\section*{Lowest sheet resistance of a doped layer}

\subsection*{Premises and model layer}

A doped layer fills the depths $0\le x\le x_j$, measured from the surface. Its properties vary with depth alone. A steady current flows along $y$, parallel to the surface; electrons carry it, and none of it crosses the junction at $x_j$. The elementary charge $q$ is positive, and the mobility $\mu(n)$ is a continuous function of the local electron density $n(x)$. The layer is locally neutral and each active donor supplies at most one electron, so the active solubility $n_{\max}$ caps the density: $0\le n(x)\le n_{\max}$.

The question is how low the sheet resistance $R_s$ can be for a given $x_j$ and $n_{\max}$.

The worked case is a model of a phosphorus-doped germanium contact layer with $x_j=$ 40~nm. Densities are given in nm$^{-3}$, where $1$~nm$^{-3}=10^{21}$~cm$^{-3}$. The mobility law is assumed to be
\begin{equation}
\mu(n)=\frac{\mu_0}{1+(n/n_r)^2},
\label{eq:mob}
\end{equation}
with assumed values $\mu_0=$ 300~cm$^2$\,V$^{-1}$\,s$^{-1}$ and $n_r=$ 0.1~nm$^{-3}$. The active solubility is assumed to be $n_{\max}=$ 0.05~nm$^{-3}$. All results below that use these values belong to the model. The derivative
\begin{equation}
\frac{d(n\mu)}{dn}=\mu_0\,\frac{1-(n/n_r)^2}{\left[1+(n/n_r)^2\right]^2}
\label{eq:slope}
\end{equation}
is positive for $n<n_r$. Since $n_{\max}<n_r$ here, $n\mu(n)$ rises over the whole allowed range, and the local resistivity $\rho=1/(qn\mu)$ is lowest at $n=n_{\max}$.

A graded reference layer has the profile
\begin{equation}
n(x)=n_{\max}\,e^{-x/L},\qquad 0\le x\le x_j,
\label{eq:profile}
\end{equation}
with an assumed decay length $L=$ 10~nm. The density falls by a factor of 54.6 between the surface and the junction. The sheet resistance of this layer is $R_g=$ 458~$\Omega$, from Eq.~(\ref{eq:rg}) below.

\subsection*{Wrong attempt}

\textbf{This attempt is wrong and its answer is false.}

The reference layer has the density $n_{\max}$ at its surface, so its surface has the lowest resistivity that the solubility allows. Resistivity is sheet resistance times thickness, hence
\begin{equation}
\rho(0)=R_g\,x_j .
\label{eq:wrong}
\end{equation}
This gives $\rho(0)=$ 18.3~$\Omega\,\mu$m. No part of any allowed layer has a lower resistivity, so every layer of depth $x_j$ obeys
\begin{equation}
R_s\ge\frac{\rho(0)}{x_j}=R_g .
\label{eq:wrongbound}
\end{equation}
The attempt concludes that no allowed layer of this depth has a sheet resistance below 458~$\Omega$.

\subsection*{Symptom}

Fill the same depth uniformly with electrons at the density $n_{\max}$. This layer respects both the depth and the solubility. A bar of length $\ell$ and width $b$ cut from it has the resistance $\rho\ell/(b\,x_j)$, so its sheet resistance is
\begin{equation}
R_u=\frac{1}{q\,x_j\,n_{\max}\,\mu(n_{\max})}.
\label{eq:uniform}
\end{equation}
The value is 130~$\Omega$, which lies below $R_g$. An allowed layer therefore violates the claimed bound.

\subsection*{Faulty line}

The fault is Eq.~(\ref{eq:wrong}). The relation $\rho=R_sx_j$ was derived for a bar with one resistivity, and the reference layer has a different resistivity at each depth.

To see what the product means, start from the field. A steady electric field is curl-free, so $\partial E_y/\partial x=\partial E_x/\partial y$. Nothing in the layer changes the vertical field along $y$, so the right-hand side is zero and $E_y$ is the same at every depth. The current per unit width is the integral of $\sigma(x)E_y$ with $\sigma=qn\mu(n)$. Dividing it by $E_y$ gives
\begin{equation}
\frac{1}{R_s}=q\int_0^{x_j}n(x)\,\mu\bigl(n(x)\bigr)\,dx,
\qquad
\frac{1}{R_sx_j}=\frac{1}{x_j}\int_0^{x_j}\sigma(x)\,dx=\bar\sigma .
\label{eq:parallel}
\end{equation}
Thus $R_sx_j$ is the reciprocal of the depth-averaged conductivity. In the reference layer $\sigma$ falls with depth, so $\bar\sigma<\sigma(0)$ and $R_gx_j>\rho(0)$. The true surface resistivity is 5.20~$\Omega\,\mu$m.

The product matches the local resistivity at a single depth $x_*$, where $\sigma(x_*)=\bar\sigma$. With $\nu=n/n_r$ and $c=\bar\sigma/(q\mu_0n_r)$, this condition reads $\nu/(1+\nu^2)=c$. The two roots have the product 1, and $\nu<1$ selects the smaller:
\begin{equation}
\nu_*=\frac{1-\sqrt{1-4c^2}}{2c},\qquad
x_*=L\ln\frac{n_{\max}}{n_r\nu_*}.
\label{eq:cross}
\end{equation}
The model gives $x_*=$ 14.7~nm, which is not the surface.

\subsection*{Mended derivation}

Let $M$ be the largest value of $n\mu(n)$ for $0\le n\le n_{\max}$. It exists because $\mu$ is continuous on this closed interval. At every depth $n\mu(n)\le M$, so the first part of Eq.~(\ref{eq:parallel}) gives $1/R_s\le q\,x_jM$, or
\begin{equation}
R_s\ge\frac{1}{q\,x_j\,M},\qquad
M=\max_{0\le n\le n_{\max}}n\,\mu(n).
\label{eq:bound}
\end{equation}
A uniform profile at a density where $n\mu(n)=M$ turns the inequality into an equality, so the bound is attained.

For the mobility law (\ref{eq:mob}), the sign of Eq.~(\ref{eq:slope}) fixes $M$:
\begin{equation}
M=\left\{\begin{array}{ll}
n_{\max}\,\mu(n_{\max}), & n_{\max}\le n_r,\\[2pt]
\mu_0n_r/2, & n_{\max}>n_r .
\end{array}\right.
\label{eq:M}
\end{equation}
The first case applies here, and the bound equals $R_u$ of Eq.~(\ref{eq:uniform}). In the second case a further rise in active solubility leaves the bound unchanged.

The graded layer follows from the same integral. Along the profile (\ref{eq:profile}), $dx=-L\,dn/n$, so
\begin{equation}
\frac{1}{R_g}=q\mu_0L\int_{n(x_j)}^{n_{\max}}\frac{dn}{1+(n/n_r)^2}
=q\mu_0n_rL\left[\arctan u-\arctan\!\left(u\,e^{-x_j/L}\right)\right],
\label{eq:rg}
\end{equation}
with $u=n_{\max}/n_r$.

How far does a higher active solubility lower the attainable sheet resistance? The plot shows the bound (\ref{eq:bound}), the uniform layer filled to $n_{\max}$ and the graded layer against $n_{\max}$, with $x_j=$ 40~nm, $L=$ 10~nm, $\mu_0=$ 300~cm$^2$\,V$^{-1}$\,s$^{-1}$ and $n_r=$ 0.1~nm$^{-3}$ held fixed. The bound coincides with $R_u$ up to $n_{\max}=n_r$ and then stays at 104~$\Omega$ while $R_u$ rises again; the graded layer lies above the bound over the whole range shown.

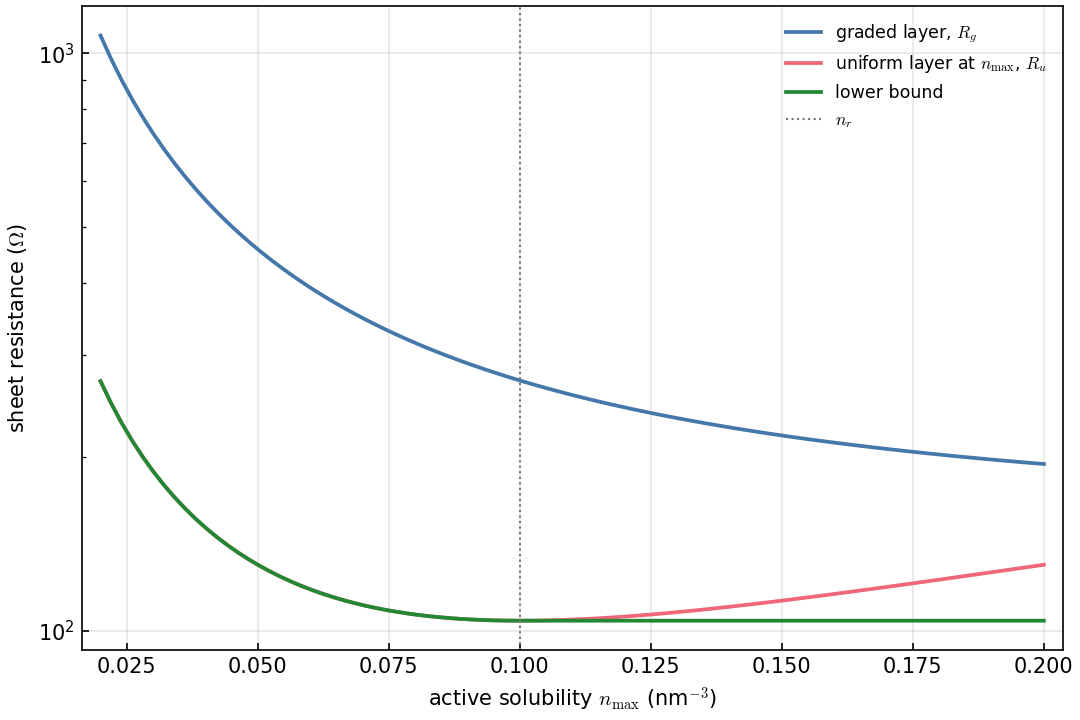

\subsection*{Size of the error}

The false bound exceeds the true one by the factor
\begin{equation}
\frac{R_g}{R_u}=\frac{x_j}{L}\,
\frac{u}{(1+u^2)\left[\arctan u-\arctan\!\left(u\,e^{-x_j/L}\right)\right]} .
\label{eq:ratio}
\end{equation}

\begin{center}
\begin{tabular}{lll}
Quantity & Wrong attempt & Mended \\ \hline
Surface resistivity ($\Omega\,\mu$m) & 18.3 & 5.20 \\
Lower bound on $R_s$ ($\Omega$) & 458 & 130
\end{tabular}
\end{center}

Both rows are wrong by the same factor, 3.52. Two limits of Eq.~(\ref{eq:ratio}) show where it comes from:
\begin{itemize}
\item For $x_j/L\to0$ the profile becomes uniform and the factor tends to 1.
\item For $u\to0$ the mobility becomes constant and the factor tends to $(x_j/L)/(1-e^{-x_j/L})$, which is 4.07 for the depth and decay length used here. The grading alone therefore produces an error.
\end{itemize}

The slip changes a design decision. Suppose the target for this layer is 200~$\Omega$. The false bound rejects it, while Eq.~(\ref{eq:bound}) permits it. A uniform layer meets the target when $\nu/(1+\nu^2)=c$ with $c=1/(q\mu_0n_rx_jR_s)$. The smaller root, as in Eq.~(\ref{eq:cross}), gives $n=$ 0.0281~nm$^{-3}$, which is below the assumed active solubility.